# Worked example: how far does an imitation logarithm fall?

**Problem.** Near the point where both electrons of a helium-like atom meet the nucleus, the nonrelativistic wave function contains a term in $\ln R$, with $R=\sqrt{r_1^2+r_2^2}$. A band of exponentials can imitate the logarithm:

$$W(R)=\int_a^b e^{-tR}\,\frac{dt}{t},\qquad -\frac{dW}{d\ln R}=e^{-aR}-e^{-bR}.$$

For $-\ln R$ itself, the slope on the right would be 1 everywhere. Take $a=2\,a_0^{-1}$ and $b=48\,a_0^{-1}$. Estimate how far $W$ falls across the interval where its slope exceeds $1/2$.

**Data sheet.**

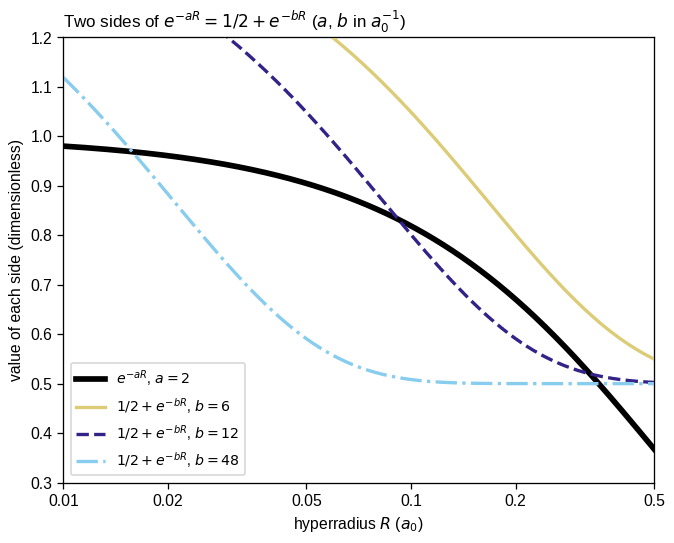

**Solution.**

*1. Find the interval.* The slope equals $1/2$ where the black curve meets the light-blue one. Read the two crossing radii. Their ratio is about 22, so the interval has width $\ln 22\approx3.1$ in $\ln R$. A true logarithm would change by this amount.

*2. Turn area into a fall.* Between the crossings, the height of black above light blue is the slope minus $1/2$. Because the horizontal axis is logarithmic, area measured in $\ln R$ integrates the slope directly:

$$\Delta W_{\rm fall}=\tfrac12(3.1)+\text{area of the lens}.$$

*3. Estimate the lens.* Halfway across the page between the crossings, the gap is about 0.33. Treat the lens as a parabolic arch, whose area is two thirds of width times height:

$$\tfrac23(3.1)(0.33)\approx0.68.$$

**Result.** $W$ falls by $1.55+0.68\approx2.2$, about 70% of the logarithm's change.

Multiplying $W$ by about 1.4 would match the total fall, but not the shape: the slope would then run from about $0.7$ at the crossings to about $1.2$ near the middle, instead of staying at 1.

**Extension.** Now use the yellow curve, $b=6\,a_0^{-1}$. What does its position relative to black say about the fall of $W$ between *any* two radii on the sheet?

*Answer:* It is less than half that of $-\ln R$. No area is needed.